\section*{Reaction-coordinate mapping of the spectral density}

\textbf{Problem.} A quantum system is coupled linearly to a bath of harmonic oscillators. (a) Transform the bath so that the system couples to one collective coordinate, which in turn couples to a residual bath. (b) Find the spectral density of the residual bath. (c) Find the frequency of the collective coordinate. (d) Apply the results to the Brownian spectral density. (e) Evaluate them for a model of a double quantum dot coupled to a flexural mode of a carbon nanotube.

\subsection*{Premises and conventions}

The system has the Hamiltonian $H_S$ and couples through a dimensionless Hermitian operator $s$. The bath consists of $N$ oscillators with frequencies $\omega_k>0$ and mass-weighted coordinates, $[x_k,p_l]=i\hbar\delta_{kl}$. The couplings $c_k$ are real and not all zero, and
\begin{equation}
H=H_S+\frac12\sum_k\left[p_k^2+\omega_k^2\left(x_k-\frac{c_k s}{\omega_k^2}\right)^2\right].
\label{eq:H}
\end{equation}
All frequencies are angular frequencies. The spectral density is defined for $\omega>0$ by
\begin{equation}
J_0(\omega)=\frac{\pi}{2}\sum_k\frac{c_k^2}{\omega_k}\,\delta(\omega-\omega_k),
\label{eq:J0}
\end{equation}
and its transform, for $\operatorname{Im}z>0$ and for $z=0$, by
\begin{equation}
W_0(z)=\frac{2}{\pi}\int_0^\infty\frac{\omega J_0(\omega)}{\omega^2-z^2}\,d\omega=\sum_k\frac{c_k^2}{\omega_k^2-z^2}.
\label{eq:W0}
\end{equation}

The algebra is done at finite $N$. The continuum limit is taken afterwards, before $z$ approaches the real axis. In that limit we assume that $J_0$ is smooth and positive for $0<\omega\le\Lambda$, vanishes linearly as $\omega\to0$, and is zero above the cutoff $\Lambda$. All moments needed below are then finite.

For $\omega,\omega'>0$ the Sokhotski--Plemelj formula, with $\mathcal P$ the principal value, reads
\begin{equation}
\frac{1}{\omega'^2-(\omega+i0)^2}=\mathcal P\frac{1}{\omega'^2-\omega^2}+\frac{i\pi}{2\omega}\,\delta(\omega'-\omega).
\end{equation}
Inserting it in \eqref{eq:W0} recovers the spectral density from its transform:
\begin{equation}
\operatorname{Im}W_0(\omega+i0)=J_0(\omega).
\label{eq:ImW}
\end{equation}

\subsection*{(a) The reaction coordinate}

Collect the $x_k$, $p_k$ and $c_k$ in column vectors and set $K=\operatorname{diag}(\omega_k^2)$. Expanding the square in \eqref{eq:H} and using $\sum_k c_k^2/\omega_k^2=W_0(0)$ gives
\begin{equation}
H=H_S+\tfrac12p^Tp+\tfrac12x^TKx-s\,c^Tx+\tfrac12W_0(0)s^2.
\end{equation}
The bath enters the interaction through the combination $c^Tx$. Write $c=\lambda_0e$ with a unit vector $e$ and $\lambda_0>0$, and define the reaction coordinate $X=e^Tx$. The interaction becomes $-\lambda_0sX$. The normalisation of $e$ and the definition \eqref{eq:J0} fix the coupling:
\begin{equation}
\boxed{\lambda_0^2=\sum_kc_k^2=\frac{2}{\pi}\int_0^\infty\omega J_0(\omega)\,d\omega.}
\label{eq:lambda}
\end{equation}

Choose an orthogonal matrix $O$ whose first row is $e^T$, and put
\begin{equation}
Ox=(X,Y_1,\dots,Y_{N-1})^T,\qquad Op=(P,\Pi_1,\dots,\Pi_{N-1})^T.
\end{equation}
Since $[(Ox)_k,(Op)_l]=i\hbar(OO^T)_{kl}=i\hbar\delta_{kl}$, the transformation is canonical. It also preserves $p^Tp$.

The other rows of $O$ may be any orthonormal basis of the subspace orthogonal to $e$. The projection of $K$ onto this subspace is symmetric and positive definite. By the spectral theorem it has orthonormal eigenvectors with eigenvalues $\nu_j^2>0$, and we take these as the rows. Then
\begin{equation}
K'=OKO^T=\begin{pmatrix}\Omega_1^2&-d^T\\-d&\operatorname{diag}(\nu_j^2)\end{pmatrix},
\label{eq:Kp}
\end{equation}
which defines the real couplings $d_j$. The first diagonal element is
\begin{equation}
\Omega_1^2=e^TKe=\frac{1}{\lambda_0^2}\sum_kc_k^2\omega_k^2=\frac{2}{\pi\lambda_0^2}\int_0^\infty\omega^3J_0(\omega)\,d\omega.
\label{eq:Om1}
\end{equation}
In the new variables the Hamiltonian is
\begin{equation}
\begin{split}
H={}&H_S+\tfrac12W_0(0)s^2-\lambda_0sX+\tfrac12\left(P^2+\Omega_1^2X^2\right)\\
&-X\sum_jd_jY_j+\tfrac12\sum_j\left(\Pi_j^2+\nu_j^2Y_j^2\right).
\end{split}
\label{eq:Hnew}
\end{equation}
The system couples to $X$, and $X$ couples to the independent oscillators $Y_j$, which form the residual bath.

\subsection*{(b) The residual spectral density}

Define for the residual bath, with the conventions of \eqref{eq:J0} and \eqref{eq:W0},
\begin{equation}
J_1(\omega)=\frac{\pi}{2}\sum_j\frac{d_j^2}{\nu_j}\,\delta(\omega-\nu_j),\qquad W_1(z)=\sum_j\frac{d_j^2}{\nu_j^2-z^2}.
\end{equation}
The argument that gave \eqref{eq:ImW} gives $\operatorname{Im}W_1(\omega+i0)=J_1(\omega)$, so it suffices to express $W_1$ through $W_0$.

For $\operatorname{Im}z>0$ or $z=0$, the number $z^2$ is not a positive real number. Hence $K-z^2$ is invertible and no $\nu_j^2-z^2$ vanishes. The sum in \eqref{eq:W0} is a matrix element of the inverse, and $Oc=\lambda_0(1,0,\dots,0)^T$, so
\begin{equation}
W_0(z)=c^T(K-z^2)^{-1}c=\lambda_0^2\left[(K'-z^2)^{-1}\right]_{11}.
\end{equation}
Call the first column of $(K'-z^2)^{-1}$ the vector $(\xi,\eta_1,\dots,\eta_{N-1})^T$. By \eqref{eq:Kp} it obeys
\begin{equation}
(\Omega_1^2-z^2)\,\xi-\sum_jd_j\eta_j=1,\qquad -d_j\xi+(\nu_j^2-z^2)\,\eta_j=0.
\end{equation}
The second equation gives $\eta_j=d_j\xi/(\nu_j^2-z^2)$, which turns the first into $[\Omega_1^2-z^2-W_1(z)]\,\xi=1$. With $W_0=\lambda_0^2\xi$ we obtain
\begin{equation}
W_1(z)=\Omega_1^2-z^2-\frac{\lambda_0^2}{W_0(z)}.
\label{eq:W1}
\end{equation}

Every quantity on the right is determined by integrals over $J_0$, so this relation carries over to the continuum. Put $z=\omega+i0$ and take the imaginary part. The term $\Omega_1^2-\omega^2$ is real and drops out, while $\operatorname{Im}(-1/W_0)=\operatorname{Im}W_0/|W_0|^2$. With \eqref{eq:ImW} the result is
\begin{equation}
\boxed{J_1(\omega)=\frac{\lambda_0^2\,J_0(\omega)}{|W_0(\omega+i0)|^2}.}
\label{eq:J1}
\end{equation}

A discrete residual mode would add a delta function to \eqref{eq:J1}. It would be a real pole of $W_1$ and therefore, by \eqref{eq:W1}, a real zero of $W_0$. The premises exclude such a zero. At $\omega=0$ the integrand of \eqref{eq:W0} is positive. For $0<\omega<\Lambda$ the imaginary part of $W_0$ is $J_0>0$. At $\omega=\Lambda$ the step in $J_0$ makes $|W_0|$ diverge logarithmically. For $\omega>\Lambda$ the integrand is negative throughout the band. Thus \eqref{eq:J1} is the whole residual spectral density.

\subsection*{(c) The frequency of the reaction coordinate}

Define $\Omega^2=\Omega_1^2-W_1(0)$. Setting $z=0$ in \eqref{eq:W1} gives
\begin{equation}
\boxed{\Omega^2=\frac{\lambda_0^2}{W_0(0)}=\frac{\int_0^\infty\omega J_0(\omega)\,d\omega}{\int_0^\infty\omega^{-1}J_0(\omega)\,d\omega}>0.}
\label{eq:Om}
\end{equation}
Substituting $\Omega_1^2=\Omega^2+\sum_jd_j^2/\nu_j^2$ and $W_0(0)=\lambda_0^2/\Omega^2$ in \eqref{eq:Hnew} completes both squares:
\begin{equation}
\begin{split}
H&=H_S+\frac12P^2+\frac12\Omega^2\left(X-\frac{\lambda_0s}{\Omega^2}\right)^2+H_{\mathrm{res}},\\
H_{\mathrm{res}}&=\frac12\sum_j\left[\Pi_j^2+\nu_j^2\left(Y_j-\frac{d_jX}{\nu_j^2}\right)^2\right].
\end{split}
\label{eq:Hmap}
\end{equation}
Each of the two couplings now has the form used in \eqref{eq:H}. The curvature of the potential along $X$ is $\Omega_1^2$ when the $Y_j$ are held fixed, and $\Omega^2$ when they sit at their minima $d_jX/\nu_j^2$.

The derivation holds for any $H_S$ and any coupling strength under the stated premises. If $J_0$ is multiplied by a positive constant, $\lambda_0^2$ and $W_0$ are multiplied by the same constant, which cancels in \eqref{eq:J1} and \eqref{eq:Om}. The overall strength of the original coupling therefore changes $\lambda_0$ and leaves $\Omega$ and $J_1$ unchanged.

\subsection*{(d) The Brownian spectral density}

With positive constants $g$, $\gamma$ and $\omega_0$, let
\begin{equation}
J_B(\omega)=\frac{g^2\gamma\omega}{(\omega^2-\omega_0^2)^2+\gamma^2\omega^2},\qquad G(z)=\frac{g^2}{\omega_0^2-z^2-i\gamma z}.
\label{eq:JB}
\end{equation}
For real $\omega$ we have $G(-\omega)=G(\omega)^*$ and $J_B(\omega)=\operatorname{Im}G(\omega)=[G(\omega)-G(-\omega)]/2i$. The poles of $G$ are at $z=-i\gamma/2\pm\sqrt{\omega_0^2-\gamma^2/4}$. They lie in the lower half-plane, because the root is either real or imaginary with modulus less than $\gamma/2$.

Since $\omega J_B$ is even, its transform can be written as an integral over the whole real axis. The substitution $\omega\to-\omega$ shows that the two terms of $J_B$ contribute equally, so
\begin{equation}
\frac{2}{\pi}\int_0^\infty\frac{\omega J_B(\omega)}{\omega^2-z^2}\,d\omega=\frac{1}{i\pi}\int_{-\infty}^{\infty}\frac{\omega\,G(\omega)}{\omega^2-z^2}\,d\omega=G(z).
\label{eq:WB}
\end{equation}
In the last step the contour is closed in the upper half-plane, where the integrand decays as $|\omega|^{-3}$. It encloses one pole, at $\omega=z$, with residue $G(z)/2$.

Put $z=iy$ in \eqref{eq:WB}, multiply by $y^2$ and let $y\to\infty$. The factor $y^2/(\omega^2+y^2)$ rises to one, and monotone convergence gives
\begin{equation}
\frac{2}{\pi}\int_0^\infty\omega J_B(\omega)\,d\omega=\lim_{y\to\infty}\frac{g^2y^2}{\omega_0^2+y^2+\gamma y}=g^2.
\label{eq:sum}
\end{equation}

The third moment of $J_B$ diverges, since $\omega^3J_B\to g^2\gamma$ at large $\omega$. To meet the premises, take $J_0=J_B$ for $\omega\le\Lambda$ and zero above. Subtracting the tails from \eqref{eq:sum} and \eqref{eq:WB} gives, for $0\le\omega<\Lambda$,
\begin{equation}
\begin{split}
\lambda_0^2&=g^2-\frac{2}{\pi}\int_\Lambda^\infty\omega'J_B(\omega')\,d\omega',\\
W_0(\omega+i0)&=G(\omega)-\frac{2}{\pi}\int_\Lambda^\infty\frac{\omega'J_B(\omega')}{\omega'^2-\omega^2}\,d\omega'.
\end{split}
\label{eq:tails}
\end{equation}
Both tails belong to convergent integrals and vanish as $\Lambda\to\infty$ at fixed $\omega$. In this limit $W_0(0)=g^2/\omega_0^2$, and $|W_0|^2=g^4/[(\omega^2-\omega_0^2)^2+\gamma^2\omega^2]$ has the same denominator as $J_B$. Equations \eqref{eq:lambda}, \eqref{eq:Om} and \eqref{eq:J1} then give
\begin{equation}
\boxed{\lambda_0=g,\qquad\Omega=\omega_0,\qquad J_1(\omega)=\gamma\omega.}
\label{eq:ohmic}
\end{equation}
The Brownian bath maps to a mode of frequency $\omega_0$ with an Ohmic residual bath. By \eqref{eq:Om1}, $\Omega_1^2$ grows as $2\gamma\Lambda/\pi$. This growth is contained in the term $W_1(0)X^2/2$ of $H_{\mathrm{res}}$, so the frequency that tends to $\omega_0$ is $\Omega$.

To identify $\gamma$, use the Heisenberg equations of \eqref{eq:Hmap},
\begin{equation}
\ddot X+\Omega^2X-\lambda_0s=\sum_jd_j\left(Y_j-\frac{d_jX}{\nu_j^2}\right),\qquad \ddot Y_j+\nu_j^2Y_j=d_jX.
\end{equation}
For a time dependence $e^{-izt}$, the part of $Y_j$ driven by $X$ is $d_jX/(\nu_j^2-z^2)$. It makes the right side of the first equation equal to $[W_1(z)-W_1(0)]X$. By \eqref{eq:W1} and \eqref{eq:Om}, as $\Lambda\to\infty$,
\begin{equation}
W_1(z)-W_1(0)=\Omega^2-z^2-\frac{\lambda_0^2}{W_0(z)}\;\longrightarrow\;i\gamma z.
\end{equation}
This force is $-\gamma\dot X$, a friction without memory. The free motion of the $Y_j$ adds a fluctuating force.

\subsection*{(e) Double dot and nanotube flexural mode}

One electron occupies the left or the right dot, $\sigma_z=\pm1$. With detuning $\epsilon$ and tunnel coupling $t_c$, take $H_S=\tfrac12\epsilon\sigma_z+t_c\sigma_x$ and $s=\sigma_z$. The model bath is \eqref{eq:JB} with $g=F/\sqrt m$. For $\Lambda\to\infty$ the mapped interaction is then $-Fu\sigma_z$, so the electron exerts a force $\pm F$ on a flexural displacement $u=X/\sqrt m$ of effective mass $m$.

All of the following parameters are assumed, and the results belong to this model: $\omega_0/2\pi=300$~MHz, quality factor $\omega_0/\gamma=100$, $m=5 \times 10^{-21}$~kg, $F=10^{-14}$~N and $\Lambda=20\,\omega_0$. They give $\gamma/2\pi=3$~MHz.

Write $X=\sqrt{\hbar/2\Omega}\,(a+a^\dagger)$ with $[a,a^\dagger]=1$. Since $\sigma_z^2=1$, the term in $s^2$ is a constant. Up to constants, \eqref{eq:Hmap} becomes
\begin{equation}
H=H_S+\hbar\Omega\,a^\dagger a-\hbar\kappa\,\sigma_z(a+a^\dagger)+H_{\mathrm{res}},\qquad\kappa=\frac{\lambda_0}{\sqrt{2\hbar\Omega}}.
\end{equation}
Numerical integration of \eqref{eq:lambda}, \eqref{eq:Om1} and \eqref{eq:Om} gives
\begin{equation}
\begin{aligned}
\lambda_0^2/g^2&=0.99968,&\kappa/2\pi&=35.7\ \mathrm{MHz},\\
\Omega/2\pi&=299.95\ \mathrm{MHz},&\Omega_1/2\pi&=318.5\ \mathrm{MHz}.
\end{aligned}
\end{equation}
Equations \eqref{eq:JB}, \eqref{eq:tails} and \eqref{eq:J1} give the two spectral densities. Here $J_0$ is an energy, $J_1/\omega$ is a rate, and $h=2\pi\hbar$.
\begin{center}
\begin{tabular}{ccc}
\hline
$\omega/\omega_0$ & $J_0/h$ (MHz) & $J_1/(2\pi\omega)$ (MHz)\\
\hline
$1/2$ & $0.0755$ & $2.999$\\
$1$ & $850$ & $2.999$\\
$2$ & $0.0189$ & $2.999$\\
\hline
\end{tabular}
\end{center}
The value of $J_0$ at $\omega_0$ exceeds the other two by more than four orders of magnitude, whereas $J_1/\omega$ equals $\gamma$ to better than one part in a thousand at all three frequencies, in agreement with \eqref{eq:ohmic}. The resonance of the original bath is now carried by the mode $a$, which couples to the double dot with $\kappa/2\pi=35.7$~MHz.

The division by $|W_0|^2$ in \eqref{eq:J1} removes the resonance from the bath, as the plot of $J_0/h$ and $J_1/(2\pi\omega)$ close to $\omega_0$ shows for the parameters above, with $\omega_0/\gamma=100$ and $\Lambda=20\,\omega_0$. The original density $J_0/h$ has a peak of height 850~MHz and full width $\gamma$ at half maximum, centred almost exactly on the frequency $\Omega$ of the reaction coordinate. The residual $J_1/(2\pi\omega)$ stays flat across the resonance at about $\gamma/2\pi=3$~MHz, as expected for an Ohmic bath.

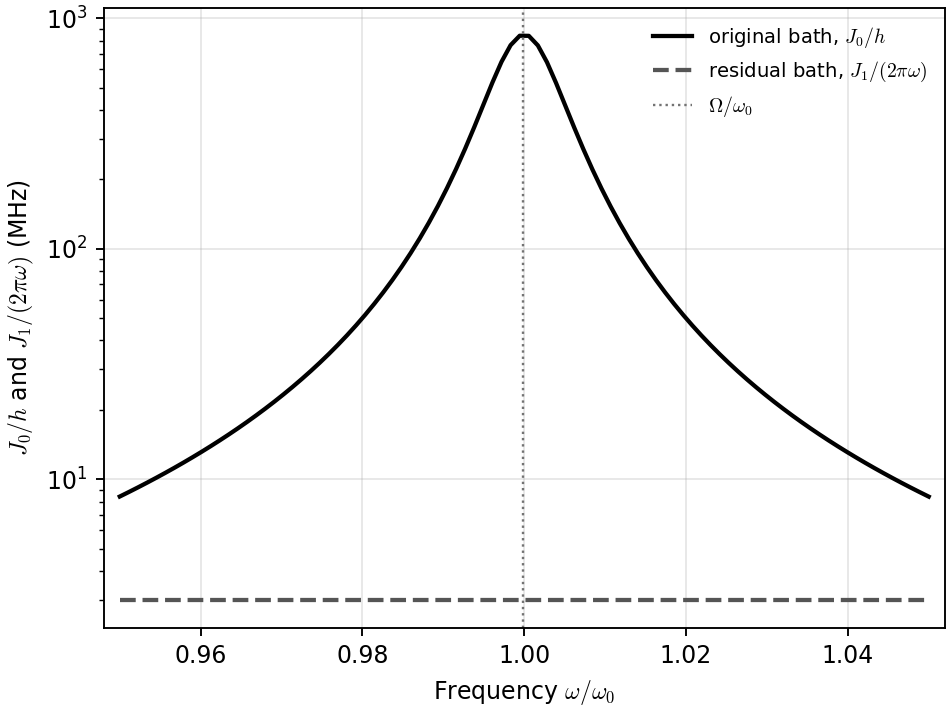

